Dear colleague,

The size dependence of the Brownian motion of your vacancy islands on Ag(111) tells which path the atoms take from one part of the island edge to another. For a large island of radius R, the centre-of-mass diffusion coefficient D_c falls as R⁻³ if atoms run along the edge, as R⁻² if they cross the terrace and diffusion limits the exchange, and as R⁻¹ if attachment and detachment limit it. With N missing atoms these laws read N^(−3/2), N⁻¹ and N^(−1/2). Below I derive all three, with their prefactors, from one Langevin model.

1. Premises and conventions

The island is a pit one atomic layer deep. Its mean shape is a circle of radius R, the area per atom is Ω, and N = πR²/Ω atoms are missing. I put the origin at the pit centre. The polar angle is θ, the arc length is s = Rθ, the outward normal is n = (cos θ, sin θ) and the tangent is t = (−sin θ, cos θ). Subscripts x denote components along x. The integral ∮ runs once round the edge, and ∫ dA covers the pit floor.

The premises are these.

(a) The system is in thermal equilibrium at temperature T. The edge has an isotropic line tension β, and its excursions from the circle are small compared with R. I keep terms of first order in the excursions and in the noise.

(b) Adatoms on the pit floor are independent walkers with diffusion coefficient D and equilibrium density c₀. They are dilute, Ωc₀ ≪ 1, so the adatoms swept up by the moving edge are dropped.

(c) An adatom density c at the edge gives k c attachments per unit length and time, where k is a velocity. Detailed balance fixes the detachment rate at k c_eq, where c_eq is the density in equilibrium with that piece of edge.

(d) Mobile atoms on the edge are independent walkers with diffusion coefficient D_e and equilibrium line density σ. Each is recaptured at a kink after travelling a distance short compared with R, so their density stays in local equilibrium with the edge.

(e) Atoms are exchanged along the edge and across the pit floor. Exchange with the upper terrace is excluded.

(f) Ωβ ≪ R k_BT, so that c₀ and σ may be taken as independent of R.

For random rates I use one convention. A rate g(t) of zero mean has strength S_g if the variance of its time integral over a long time t is S_g t. With X the x coordinate of the pit centre, ⟨[X(t) − X(0)]²⟩ = 2D_c t. Hence D_c is half the strength of dX/dt.

2. From atom currents to the motion of the centre

Let J_s be the atom current along the edge, counted positive in the direction of t, and j the net number of floor adatoms attaching per unit length and time. Atoms accumulate on the edge at the rate j − ∂J_s/∂s per unit length. Each added atom fills an area Ω of the pit, so the edge moves outward with velocity

v = Ω(∂J_s/∂s − j).

The area A and the first moment ∫x dA change at the rates ∮v ds and ∮x v ds. Since X is the first moment divided by A,

dX/dt = (1/A) ∮ (x − X) v ds.

At the moment considered X = 0, and to leading order A = πR². I insert v and integrate the edge term by parts. The edge is closed, so no boundary term remains, and dx/ds = t_x. This gives

dX/dt = −(Ω/πR²)(S + P),   (1)

S = ∮ J_s t_x ds,   P = ∮ x j ds.

What remains is to find the strengths of S and P.

3. Why line tension does not pull the centre back

Write the edge as r(θ) = R + ρ(θ). To first order its curvature is

κ = 1/R − (ρ + ρ″)/R²,

where primes denote derivatives with respect to θ. A harmonic ρ = ε cos mθ therefore changes the curvature by (m² − 1) ε cos mθ / R². For m = 1 the change vanishes, because that harmonic is a displacement of the whole circle.

Adding an atom to the edge reduces the pit area by Ω, so the chemical potential of an edge atom contains the term −Ωβκ. The equilibrium densities c_eq and σ_eq follow this chemical potential. To first order they too have no component proportional to cos θ or sin θ:

∮ c_eq n_x ds = 0,   ∮ σ_eq n_x ds = 0.   (2)

Line tension damps the harmonics with m ≥ 2 and leaves the centre free to diffuse.

4. The edge path

S is the sum of the x displacements of all edge hops per unit time. Its mean part, given the density σ(s), is −D_e ∮ t_x (∂σ/∂s) ds. Integrating by parts with dt/ds = −n/R turns this into −(D_e/R) ∮ σ n_x ds, which vanishes by (2) and premise (d).

The random part comes from independent hops. Let an edge atom hop a distance a at rate ν_e in each of the two directions, so that D_e = ν_e a². Each hop adds ± a t_x to the time integral of S. The variance grows at the hop rate times the square of the step:

S_S = 2ν_e a² σ ∮ t_x² ds = 2D_e σ πR.   (3)

The last step uses ∮ sin²θ R dθ = πR.

5. The path across the pit floor

Let J be the adatom current density on the floor. Conservation of adatoms, multiplied by x and integrated over the floor, reads

d/dt ∫ x c dA = ∫ J_x dA − P.

The time integral of the left side is the difference between two values of the adatom dipole moment. Each has variance c₀ ∫x² dA = πc₀R⁴/4, which does not grow with time, whereas the variance of the time integral of P grows in proportion to t. At long times the left side therefore drops out, and P = ∫ J_x dA.

This integral is the sum of the x displacements of all floor hops per unit time. Its mean part is −D ∫ (∂c/∂x) dA = −D C, with C = ∮ c n_x ds. Call the random part Q. On a (111) floor an adatom hops a distance a at rate ν in each of six directions spaced by 60°. The squared cosines of six such directions add up to 3, whatever the orientation of the x axis. The diffusion coefficient is D = 6νa²/4 = 3νa²/2, and

P = −D C + Q,   S_Q = 3νa² c₀ πR² = 2D c₀ πR².   (4)

The edge supplies a second relation. By premise (c), j = k(c − c_eq) + ζ, where ζ is the random part of attachment and detachment. Both run at the mean rate k c₀ per unit length and are independent, so their variances add to 2k c₀ per unit length and time. I multiply by n_x and integrate over the edge. Since x = R n_x there, the left side becomes P/R. The c_eq term vanishes by (2), and

P/R = k C + Z,   S_Z = 2k c₀ ∮ n_x² ds = 2k c₀ πR,   (5)

with Z = ∮ ζ n_x ds.

Define the attachment length ℓ = D/k. Equation (5) gives C = (P/R − Z)/k. Inserting this into (4) yields

P (1 + ℓ/R) = Q + ℓ Z.

Q and Z come from different events and are independent, so their strengths add:

S_Q + ℓ² S_Z = 2D c₀ πR² + 2ℓ² k c₀ πR = 2D c₀ πR² (1 + ℓ/R),

where ℓk = D was used. Division by (1 + ℓ/R)² gives

S_P = 2D c₀ πR² / (1 + ℓ/R).   (6)

The dropped dipole term can now be bounded. The variance of a difference of two values is at most four times that of one value, here πc₀R⁴, and the term enters P with the factor 1/(1 + ℓ/R). Relative to the retained variance S_P t it is at most R²/[2Dt(1 + ℓ/R)]. The observation time t must make this ratio small.

6. The result

Edge hops are independent of the events behind P, so the strengths (3) and (6) add. Half the strength of (1) is D_c = (Ω/πR²)² (S_S + S_P)/2, that is

D_c = (Ω²/π) { D_e σ / R³ + D c₀ / [R(R + ℓ)] }.   (7)

The three laws are limits of (7). In each I replace R by (NΩ/π)^(1/2) to obtain the form in N.

Periphery diffusion, when the first term dominates:
D_c = Ω² D_e σ / (πR³) = D_e σ (πΩ)^(1/2) N^(−3/2).

Terrace diffusion, when the second term dominates and R ≫ ℓ:
D_c = Ω² D c₀ / (πR²) = Ω D c₀ N⁻¹.

Uncorrelated attachment and detachment, when the second term dominates and R ≪ ℓ:
D_c = Ω² k c₀ / (πR) = k c₀ Ω^(3/2) π^(−1/2) N^(−1/2).

The last limit can be read off by direct counting. An event at angle θ shifts the centre by ΩR cos θ/(πR²) in magnitude. Independent events at the rate 2k c₀ per unit length then give D_c = k c₀ ∮ [Ω cos θ/(πR)]² ds = Ω² k c₀/(πR).

7. A check through the Einstein relation

The same D_c must follow from the drift of the pit under a weak force, without any noise calculation. Let every atom, in the crystal and on the floor, have the extra potential energy −f x. Removing N atoms with mean position X changes the energy by +N f X, so the force on the pit is −N f.

On the floor, try c = c₀ + Bx. The current is then uniform and points along x:

J_x = −D B + D c₀ f/(k_BT).

A crystal atom and an adatom at the same point of the edge gain the same energy, so c_eq has no term in f. The edge condition becomes J_x cos θ = k B R cos θ. Eliminating B gives

J_x = D c₀ f / [k_BT (1 + ℓ/R)],   P = πR² J_x.

Along the edge the force drives the current J_s = D_e σ f t_x/(k_BT), so S = πR D_e σ f/(k_BT). By (1) the pit drifts with velocity −(Ω/πR²)(S + P). Dividing by the force −N f gives its mobility, and multiplying by k_BT gives

D_c = k_BT Ω (S + P)/(πR² N f).

With N = πR²/Ω this reproduces (7) term by term.

8. What a measured slope tells you

Define the local exponent α = −d ln D_c/d ln R, and let w be the fraction of D_c contributed by the edge path. Differentiating (7) gives

α = 3w + (1 − w)[1 + R/(R + ℓ)].   (8)

A local exponent of 2 does not by itself identify terrace diffusion. Suppose the edge path competes with attachment-limited exchange, R ≪ ℓ. Then α = 1 + 2w, which equals 2 where the two paths contribute equally. The ratio w/(1 − w) varies as R⁻², so dw/d ln R = −2w(1 − w) and dα/d ln R = −4w(1 − w). At α = 2 this derivative is −1, whereas pure terrace diffusion gives 0. The change of slope with radius separates the two cases.

The two terms of (7) are equal at the radius R* that solves R*² = g(R* + ℓ), with g = D_e σ/(D c₀):

R* = [g + (g² + 4gℓ)^(1/2)]/2.

The ratio of the edge term to the floor term is g(R + ℓ)/R², which decreases with R. The edge path therefore leads below R* and the floor path above it.

9. Numerical illustration: a model vacancy island on Ag(111)

I take a pit of radius R = 10 nm at T = 300 K and watch it for 1000 s. The kinetic and structural parameters are assumed round values, so the results belong to this model and are not measured properties of silver. The premises of section 1 are retained.

The assumed nearest-neighbour distance is a = 0.3 nm, which gives Ω = (√3/2)a² = 0.0779 nm² and N = 4030. All hops have the assumed attempt rate ν₀ = 10¹³ s⁻¹. For the floor I assume an adatom formation energy E_f = 0.6 eV and a hopping barrier E_m = 0.1 eV:

c₀ = (1/Ω) exp(−E_f/k_BT),   D = (3/2) ν₀ a² exp(−E_m/k_BT).

For the edge, the formation energy and the hopping barrier enter through their sum, assumed to be E_e = 0.65 eV:

D_e σ = ν₀ a exp(−E_e/k_BT).

Finally I assume k = D/a, so that ℓ = a.

These inputs give D c₀ = 30.1 s⁻¹ and D_e σ = 36.1 nm/s. The coverage of the floor is Ωc₀ = 8.33 × 10⁻¹¹, which satisfies the dilute premise. The bound on the dropped dipole term is 1.72 × 10⁻¹², so the observation time is long enough.

Equation (7) then yields

D_c = 6.36 × 10⁻⁴ nm²/s.

The root-mean-square displacement in the plane is (4D_c t)^(1/2) = 1.59 nm, which is smaller than the pit radius. The edge path supplies 11.0 percent of D_c, and the local exponent is α = 2.08.

The same parameters at three radii give:

R = 5 nm: D_c = 0.00276 nm²/s, w = 0.203, α = 2.16
R = 10 nm: D_c = 6.36 × 10⁻⁴ nm²/s, w = 0.110, α = 2.08
R = 20 nm: D_c = 1.52 × 10⁻⁴ nm²/s, w = 0.0573, α = 2.04

The crossover radius is R* = 1.45 nm, below all three radii, so the floor path leads at each of them. A straight line through the first and last points of a log-log plot has the slope −2.09. In this model the pits move mainly by terrace diffusion, and the edge path accounts for the excess of that exponent over 2.

Section 8 concluded that a local exponent of 2 does not by itself identify terrace diffusion, and the figure illustrates this by plotting α from (8) against R for the model's ℓ = a and for slower attachment with an assumed ℓ = 3000 nm. Both curves keep T = 300 K, D c₀ = 30.1 s⁻¹ and D_e σ = 36.1 nm/s. For ℓ = a the exponent levels off at 2, whereas for the larger ℓ it passes steeply through 2 on its way from nearly 3 towards 1.

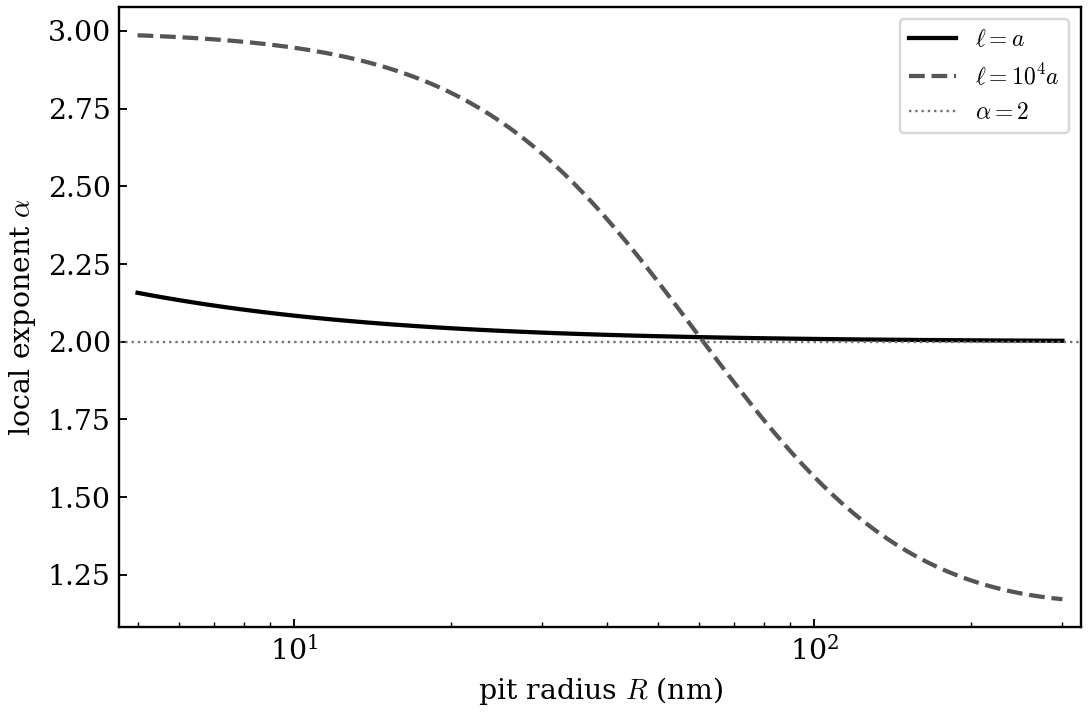

